\section*{Equilibration time of vacancies in a wafer with finite surface exchange}

A wafer whose vacancy concentration differs from the equilibrium value relaxes through two steps in series: vacancies diffuse between the interior and the faces, and the faces absorb or emit them. Problems 1 to 6 derive the relaxation time that the two steps set together, its limits and the decay of the vacancy content. Problem 7 evaluates the results for a model of a silicon wafer.

\subsection*{Model and conventions}

The wafer is a laterally infinite slab of thickness $L$. It occupies $-a\le x\le a$, with $a=L/2$ and the origin in the midplane. The vacancy concentration $C(x,t)$ depends on depth and time. The results hold under four premises.

\begin{enumerate}
\item The temperature is uniform and constant for $t>0$. The equilibrium concentration $C^*$, the vacancy diffusivity $D>0$ and the surface exchange velocity $k_s>0$ are constants.
\item Vacancies move by Fick's law, with flux $J=-D\,\partial C/\partial x$ and no drift. Here $D$ is the diffusivity of the vacancy itself, as distinct from the self-diffusion coefficient of the silicon atoms.
\item The interior contains no sources or sinks. Recombination with self-interstitials, trapping and clustering are excluded from the model.
\item Each face is stationary and carries the net outward flux $k_s(C-C^*)$, with $C$ taken at that face and the same $k_s$ on both. A face thus absorbs vacancies when $C>C^*$ and emits them when $C<C^*$.
\end{enumerate}

We write $u=C-C^*$ for the excess, which may have either sign, and a bar for an average over the thickness. A \emph{mode} is a solution of the form $u=\varphi(x)e^{-\lambda t}$, and $1/\lambda$ is its decay time. The \emph{equilibration time} $\tau$ is the longest decay time among the modes.

\subsection*{Problem 1. The boundary-value problem}

Write down the equations for $u$ and find the rate of change of $\bar u$. Show that every mode decays.

\paragraph{Solution.}
Conservation of vacancies, $\partial C/\partial t=-\partial J/\partial x$, and the constancy of $C^*$ and $D$ give
\begin{equation}\label{eq:diff}
\frac{\partial u}{\partial t}=D\frac{\partial^2u}{\partial x^2}.
\end{equation}
The outward flux is $J$ at $x=a$ and $-J$ at $x=-a$. The two boundary conditions therefore differ in sign:
\begin{equation}\label{eq:bc}
-D\left.\frac{\partial u}{\partial x}\right|_{a}=k_su(a,t),\qquad
D\left.\frac{\partial u}{\partial x}\right|_{-a}=k_su(-a,t).
\end{equation}
Integrating \eqref{eq:diff} across the slab and inserting \eqref{eq:bc} gives the balance
\begin{equation}\label{eq:balance}
L\frac{d\bar u}{dt}=-k_s\left[u(a,t)+u(-a,t)\right].
\end{equation}

The profile of a mode obeys $-D\varphi''=\lambda\varphi$ with the conditions \eqref{eq:bc}. This is a regular Sturm--Liouville problem, since the interval is finite, $D$ is positive and the boundary conditions are real and separated. Its eigenvalues are therefore real and discrete, and its eigenfunctions can be chosen real and form a complete orthogonal set for square-integrable profiles. Multiply the equation by $\varphi$, integrate by parts and use \eqref{eq:bc} in the boundary terms:
\begin{equation}\label{eq:positive}
\lambda\int_{-a}^{a}\varphi^2\,dx
=D\int_{-a}^{a}(\varphi')^2\,dx+k_s\left[\varphi(a)^2+\varphi(-a)^2\right].
\end{equation}
No term on the right is negative. For the right side to vanish, $\varphi$ would have to be constant and zero at the faces, hence zero everywhere. Thus $\lambda>0$ for every mode, and any square-integrable initial profile relaxes to $C=C^*$.

\subsection*{Problem 2. The slowest mode}

Find all modes, both even and odd in $x$, order them by decay time and determine $\tau$.

\paragraph{Solution.}
Since $\lambda>0$, we can set $\lambda=Dq^2$ with $q>0$, and the general profile is $\varphi=A_1\cos qx+A_2\sin qx$. Define the dimensionless wave number and the Biot number by
\begin{equation}\label{eq:biot}
z=qa=\frac{qL}{2},\qquad B=\frac{k_sa}{D}=\frac{k_sL}{2D}.
\end{equation}
In this convention $B$ is built on the half thickness. The conditions \eqref{eq:bc} at $x=a$ and at $x=-a$ become
\begin{align}
A_1(z\sin z-B\cos z)-A_2(z\cos z+B\sin z)&=0,\\
A_1(z\sin z-B\cos z)+A_2(z\cos z+B\sin z)&=0.
\end{align}
Their sum and difference show that each of the two products vanishes. The two brackets cannot vanish together, because their squares add up to $z^2+B^2>0$. Every mode is therefore either even or odd:
\begin{align}
\varphi=\cos qx:&\qquad z\tan z=B,\label{eq:even}\\
\varphi=\sin qx:&\qquad z\cot z=-B.\label{eq:odd}
\end{align}

Let $n=0,1,2,\dots$ On each interval $(n\pi,\,n\pi+\pi/2)$ the function $z\tan z$ rises monotonically from $0$ to $\infty$, and between these intervals it is negative. Equation \eqref{eq:even} has one root $z_n$ in each of them. On each interval $(n\pi+\pi/2,\,n\pi+\pi)$ the function $z\cot z$ falls monotonically from $0$ to $-\infty$, and between these intervals it is positive. Equation \eqref{eq:odd} has one root $y_n$ in each of them. The roots thus alternate:
\begin{equation}\label{eq:order}
0<z_0<\frac{\pi}{2}<y_0<\pi<z_1<\frac{3\pi}{2}<\dots
\end{equation}
The decay times are $\tau_n=a^2/(Dz_n^2)$ for the even modes and $a^2/(Dy_n^2)$ for the odd ones. The longest belongs to $z_0$, so $\tau=\tau_0$:
\begin{equation}\label{eq:main}
\boxed{\;\tau=\frac{1}{Dq^2},\qquad q\tan\frac{qL}{2}=\frac{k_s}{D}\;}
\end{equation}
where $q=2z_0/L$ is the smallest positive root.

Because $z_0<\pi/2$, the profile $\cos(z_0x/a)$ is positive throughout the slab. An initial excess of one sign, symmetric or not, has a nonzero projection on it, and its decay at late times is governed by $\tau$. As $B$ grows from $0$ to $\infty$, the root $z_0$ rises monotonically from $0$ to $\pi/2$.

\subsection*{Problem 3. Bounds and limits}

Define a surface time and a diffusion time,
\begin{equation}\label{eq:times}
\tau_s=\frac{L}{2k_s},\qquad \tau_D=\frac{L^2}{\pi^2D},\qquad
\frac{\tau_D}{\tau_s}=\frac{4B}{\pi^2}.
\end{equation}
Bound $\tau$ from both sides in terms of these times. Deduce the limits of slow exchange ($B\to0$) and fast exchange ($B\to\infty$), each with its first correction.

\paragraph{Solution.}
Write \eqref{eq:even} as $1/B=(\cot z_0)/z_0$. The partial-fraction expansion of the cotangent, valid when $z$ is not a multiple of $\pi$, reads
\begin{equation}\label{eq:g}
\frac{\cot z}{z}=\frac{1}{z^2}-g(z),\qquad
g(z)=2\sum_{n=1}^{\infty}\frac{1}{n^2\pi^2-z^2}.
\end{equation}
Hence $1/z_0^2=1/B+g(z_0)$. Multiplying by $a^2/D$ and using $a^2/(DB)=\tau_s$ splits the equilibration time into two parts:
\begin{equation}\label{eq:split}
\tau=\frac{L}{2k_s}+g(z_0)\,\frac{L^2}{4D}.
\end{equation}
Every term of $g$ increases with $z$ on $0\le z\le\pi/2$. At the lower end, $\sum n^{-2}=\pi^2/6$ gives $g(0)=1/3$. At the upper end the cotangent vanishes, so $g(\pi/2)=4/\pi^2$. For every finite positive $B$, therefore,
\begin{equation}\label{eq:bounds}
\frac{L}{2k_s}+\frac{L^2}{12D}<\tau<\frac{L}{2k_s}+\frac{L^2}{\pi^2D}.
\end{equation}

\emph{Slow exchange.} The bounds imply $1<\tau/\tau_s<1+4B/\pi^2$, so $\tau/\tau_s\to1$ as $B\to0$. In this limit $z_0^2=B+O(B^2)$, and $g(z_0)=1/3+O(B)$. Equation \eqref{eq:split} then gives
\begin{equation}\label{eq:slow}
\tau=\frac{L}{2k_s}\left[1+\frac{B}{3}+O(B^2)\right].
\end{equation}
The ratio of the excess at a face to that in the midplane is $\cos z_0$ for the slowest mode, and it tends to $1$. The profile becomes flat, and the balance \eqref{eq:balance} reduces to $L\,d\bar u/dt=-2k_s\bar u$. This reproduces the leading term and shows that its factor 2 counts the two faces.

\emph{Fast exchange.} From $z_0<\pi/2$ we have $\tau>\tau_D$. With the upper bound this gives $1<\tau/\tau_D<1+\pi^2/(4B)$, so $\tau/\tau_D\to1$ as $B\to\infty$. For the correction put $z_0=\pi/2-\delta$. Equation \eqref{eq:even} becomes $\tan\delta=z_0/B$, whence $\delta=\pi/(2B)+O(B^{-2})$. Since $\tau/\tau_D=(1-2\delta/\pi)^{-2}$,
\begin{equation}\label{eq:fast}
\tau=\frac{L^2}{\pi^2D}\left[1+\frac{2}{B}+O(B^{-2})\right].
\end{equation}
Now $\cos z_0\to0$, so the faces are held at $C^*$ in the limit. To first order in $1/B$, equation \eqref{eq:fast} equals the diffusion time of a slab of thickness $L(1+1/B)=L+2D/k_s$. Finite exchange acts, to this order, as if each face were moved outward by the length $D/k_s$.

\subsection*{Problem 4. Adding the two limiting times}

The upper bound in \eqref{eq:bounds} is the sum $\tau_s+\tau_D$, which has both limits right and needs no root finding. Find its largest relative error over all $B$.

\paragraph{Solution.}
Subtract \eqref{eq:split} from the sum and divide by $\tau=L^2/(4Dz_0^2)$. The relative error is
\begin{equation}\label{eq:error}
E=\frac{\tau_s+\tau_D}{\tau}-1
=z_0^2\left[\frac{4}{\pi^2}-g(z_0)\right]
=\frac{4z_0^2}{\pi^2}+z_0\cot z_0-1.
\end{equation}
It tends to zero at both ends of the range $0<z_0<\pi/2$. As a function of $v=z_0^2$, it is a linear term minus a sum of the strictly convex terms $2v/(n^2\pi^2-v)$. It is therefore strictly concave in $v$ and has a single maximum. Setting $dE/dz_0=0$ gives
\begin{equation}
\frac{8z_0}{\pi^2}+\cot z_0-\frac{z_0}{\sin^2z_0}=0,
\end{equation}
with the numerical solution $z_0=1.15$, which corresponds to $B=2.55$. There the sum exceeds $\tau$ by 5.06\,\%, and for every other $B$ the error is smaller. By \eqref{eq:times} the two limiting times are equal at $B=\pi^2/4=2.47$, which we take as the boundary between the surface-limited and diffusion-limited regimes.

\subsection*{Problem 5. Sensitivity to the parameters}

Find the logarithmic derivatives of $\tau$ with respect to $k_s$, $D$ and $L$, each with the other two held fixed. What follows for a wafer of twice the thickness?

\paragraph{Solution.}
Differentiate $B=z_0\tan z_0$ and eliminate the tangent with the same relation:
\begin{equation}
\frac{dB}{dz_0}=\tan z_0+z_0\left(1+\tan^2z_0\right)=\frac{z_0^2+B^2+B}{z_0}.
\end{equation}
Define
\begin{equation}\label{eq:sigma}
\sigma=2\,\frac{d\ln z_0}{d\ln B}=\frac{2B}{z_0^2+B^2+B}
=\frac{2\sin2z_0}{2z_0+\sin2z_0}.
\end{equation}
Because $0<\sin2z_0<2z_0$, we have $0<\sigma<1$. The last form shows that $\sigma\to1$ for slow exchange and $\sigma\to0$ for fast exchange. Applying the chain rule to $\tau=L^2/(4Dz_0^2)$ with $B=k_sL/(2D)$ gives
\begin{equation}\label{eq:sens}
\frac{\partial\ln\tau}{\partial\ln k_s}=-\sigma,\qquad
\frac{\partial\ln\tau}{\partial\ln D}=-(1-\sigma),\qquad
\frac{\partial\ln\tau}{\partial\ln L}=2-\sigma.
\end{equation}
Thus $\sigma$ measures the share of control held by the surface, and $1-\sigma$ the share held by diffusion. Raising either $k_s$ or $D$ shortens $\tau$. The thickness exponent lies between 1 and 2 at every thickness, so doubling $L$ multiplies $\tau$ by a factor between 2 and 4.

\subsection*{Problem 6. Decay of a uniform initial excess}

Let $u(x,0)=u_0\ne0$ throughout the slab. (a) Find the remaining fraction $m(t)=\bar u(t)/u_0$. (b) Bracket the time $t_f$ at which $m$ has fallen to a given fraction $f$, taken smaller than the weight of the slowest mode in $m$. (c) Find the area under $m(t)$.

\paragraph{Solution.}
(a) The initial profile is even, so the odd modes are absent and
\begin{equation}
u(x,t)=u_0\sum_{n=0}^{\infty}c_n\cos\frac{z_nx}{a}\,e^{-t/\tau_n}.
\end{equation}
Orthogonality fixes the coefficients:
\begin{equation}
c_n=\frac{\int_{-a}^{a}\cos(z_nx/a)\,dx}{\int_{-a}^{a}\cos^2(z_nx/a)\,dx}
=\frac{2\sin z_n}{z_n+\sin z_n\cos z_n}.
\end{equation}
The thickness average of the $n$th cosine is $(\sin z_n)/z_n$. Equation \eqref{eq:even} gives $\sin^2z_n=B^2/(z_n^2+B^2)$ and $\sin z_n\cos z_n=Bz_n/(z_n^2+B^2)$. With these,
\begin{equation}\label{eq:mean}
m(t)=\sum_{n=0}^{\infty}w_ne^{-t/\tau_n},\qquad
w_n=\frac{2B^2}{z_n^2\left(z_n^2+B^2+B\right)}.
\end{equation}
The weights $w_n$ are positive, and Parseval's identity for the constant profile gives $\sum_nw_n=1$. Hence $m$ falls monotonically from 1 to 0. It contains neither $u_0$ nor $C^*$, so a supersaturation and an undersaturation relax along the same curve.

(b) The terms with $n\ge1$ have total weight $1-w_0$ and decay at least as fast as $e^{-t/\tau_1}$. Therefore
\begin{equation}\label{eq:sandwich}
w_0e^{-t/\tau}\le m(t)\le w_0e^{-t/\tau}+(1-w_0)e^{-t/\tau_1}.
\end{equation}
The left side reaches $f$ at a time $t_*$, so $t_f\ge t_*$. For $t\ge t_*$ the right side is at most $(1+\epsilon)w_0e^{-t/\tau}$, where
\begin{equation}\label{eq:tstar}
t_*=\tau\ln\frac{w_0}{f},\qquad
\epsilon=\frac{1-w_0}{w_0}\exp\left[-t_*\left(\frac{1}{\tau_1}-\frac{1}{\tau}\right)\right].
\end{equation}
This upper estimate reaches $f$ at $t_*+\tau\ln(1+\epsilon)$. Using $\ln(1+\epsilon)\le\epsilon$, we obtain
\begin{equation}\label{eq:bracket}
t_*\le t_f\le t_*+\epsilon\tau.
\end{equation}

(c) The integral $U(x)=\int_0^\infty u\,dt$ converges because every mode decays at a rate of at least $1/\tau$. Integrating \eqref{eq:diff} over time gives $-DU''=u_0$, and $U$ obeys the conditions \eqref{eq:bc}. The solution is
\begin{equation}
U(x)=u_0\left[\frac{a^2-x^2}{2D}+\frac{a}{k_s}\right].
\end{equation}
Averaging over the thickness and comparing with \eqref{eq:mean} yields
\begin{equation}\label{eq:area}
\int_0^\infty m\,dt=\sum_{n=0}^{\infty}w_n\tau_n=\frac{L}{2k_s}+\frac{L^2}{12D}.
\end{equation}
The lower bound in \eqref{eq:bounds} is thus the weighted mean of the decay times. This mean lies below the longest of them, which proves that bound a second time.

\subsection*{Problem 7. Vacancies in a float-zone silicon wafer}

A float-zone silicon wafer of thickness $L=300\,\mu\mathrm{m}$ is held at 1000\,$^\circ$C and starts with a uniform vacancy excess. Represent it by the model above, with an assumed diffusivity $D=2000\,\mu\mathrm{m}^2/\mathrm{s}$ and an assumed exchange velocity $k_s=20\,\mu\mathrm{m/s}$. The temperature enters the decay times through these two parameters, and all results below are those of the model.

(a) Find $\tau$ and compare it with the bounds. (b) Find the hold time that reduces the mean excess to the fraction $f=0.01$ of its initial value. (c) Find how $\tau$ responds to the thickness and to the exchange velocity. (d) Find the exchange velocity at which $\tau=(1+p)\tau_D$, with $p=0.1$.

\paragraph{Solution.}
(a) Equations \eqref{eq:biot} and \eqref{eq:times} give $B=1.50$, $\tau_s=7.50$\,s and $\tau_D=4.56$\,s. The wafer lies on the surface-limited side of the boundary defined in Problem 4. The root of \eqref{eq:even} in $(0,\pi/2)$ is $z_0=0.9882$, so $q=65.9\,\mathrm{cm}^{-1}$ and
\begin{equation}
\tau=\frac{1}{Dq^2}=11.52\,\mathrm{s}.
\end{equation}
This lies between the bounds \eqref{eq:bounds}, which are 11.25\,s and 12.06\,s. The sum of the limiting times is too long by 4.7\,\%. Holding the faces at $C^*$ would give $\tau_D$, which is too short by a factor of 2.53. At late times the excess at each face is the fraction $\cos z_0=0.550$ of the excess in the midplane.

(b) The slowest odd mode has $y_0=2.17$ and a decay time of 2.38\,s, but the uniform initial excess does not excite it. The next even mode has $z_1=3.54$ and $\tau_1=0.897$\,s. By \eqref{eq:mean} the slowest mode carries the weight $w_0=0.975$, and \eqref{eq:tstar} gives
\begin{equation}
t_*=\tau\ln\frac{w_0}{f}=52.8\,\mathrm{s}.
\end{equation}
The width $\epsilon\tau$ of the bracket \eqref{eq:bracket} is less than a microsecond, so $t_*$ is the required hold time to the figures shown.

(c) Equation \eqref{eq:sigma} gives $\sigma=0.635$, and the local thickness exponent in \eqref{eq:sens} is 1.37. Solving \eqref{eq:main} again for twice the thickness gives 31.6\,s, longer by a factor of 2.75. The table returns to the original thickness and lists the results for five assumed exchange velocities at the same $D$.

\begin{center}
\begin{tabular}{rrrrrr}
\hline
$k_s$ ($\mu$m/s) & $B$ & $\tau_s$ (s) & $\tau$ (s) & $E$ (\%) & $\sigma$\\
\hline
0.2 & 0.0150 & 750 & 754 & 0.11 & 0.995\\
2 & 0.150 & 75 & 78.8 & 0.98 & 0.952\\
20 & 1.50 & 7.50 & 11.5 & 4.69 & 0.635\\
200 & 15 & 0.750 & 5.19 & 2.39 & 0.124\\
2000 & 150 & 0.0750 & 4.62 & 0.30 & 0.013\\
\hline
\end{tabular}
\end{center}

In the first row $\tau$ exceeds the slow-exchange limit $L/(2k_s)$ by 0.50\,\%. In the last row it exceeds the fast-exchange limit $L^2/(\pi^2D)$ by 1.3\,\%.

The equilibration time follows $\tau_s=L/(2k_s)$ at slow exchange and levels off at $\tau_D=4.56$\,s at fast exchange, as the figure shows against $k_s$ for $L=300\,\mu\mathrm{m}$ and $D=2000\,\mu\mathrm{m}^2/\mathrm{s}$. The regimes meet at $k_s=32.9\,\mu\mathrm{m/s}$, where $B=\pi^2/4$ and the two limiting times are equal. Their sum stays just above $\tau$ throughout, exceeding it by at most 5.06\,\%.

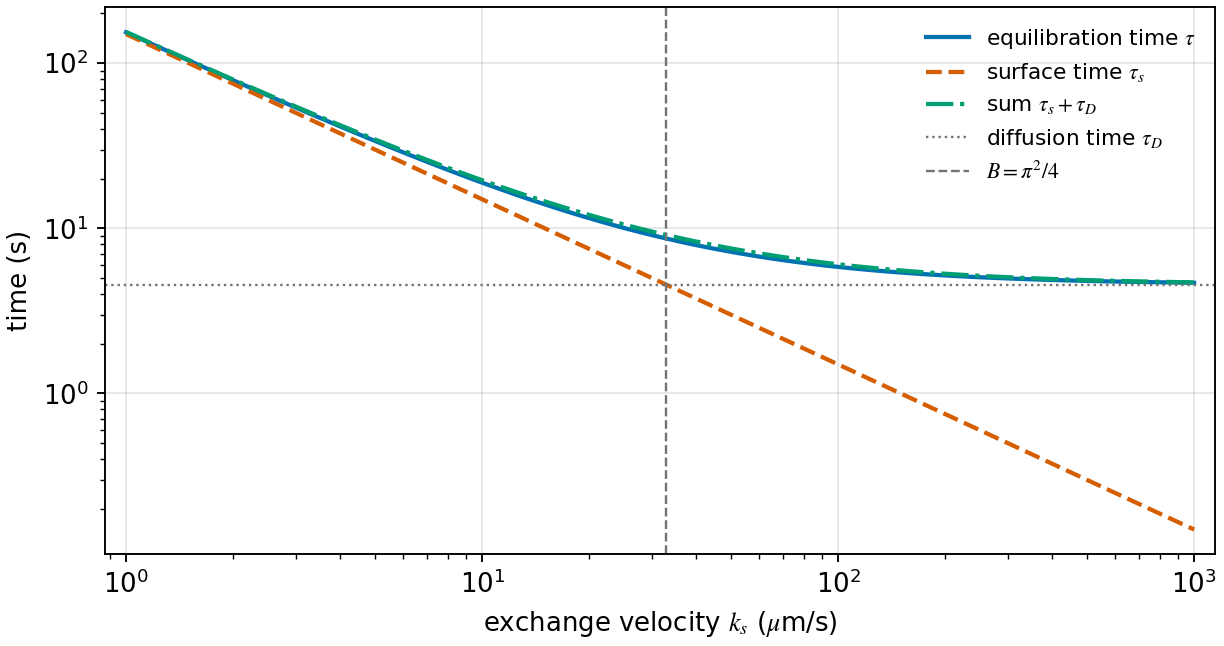

(d) Since $\tau/\tau_D=\pi^2/(4z_0^2)$, the condition fixes the root, and \eqref{eq:even} then gives the velocity directly:
\begin{equation}
z_0=\frac{\pi}{2\sqrt{1+p}},\qquad
k_s=\frac{2D}{L}\,z_0\tan z_0=273\,\mu\mathrm{m/s}.
\end{equation}
Because $\tau$ falls monotonically with $k_s$ and stays above $\tau_D$, every larger exchange velocity gives the model wafer an equilibration time between 4.56\,s and 5.02\,s.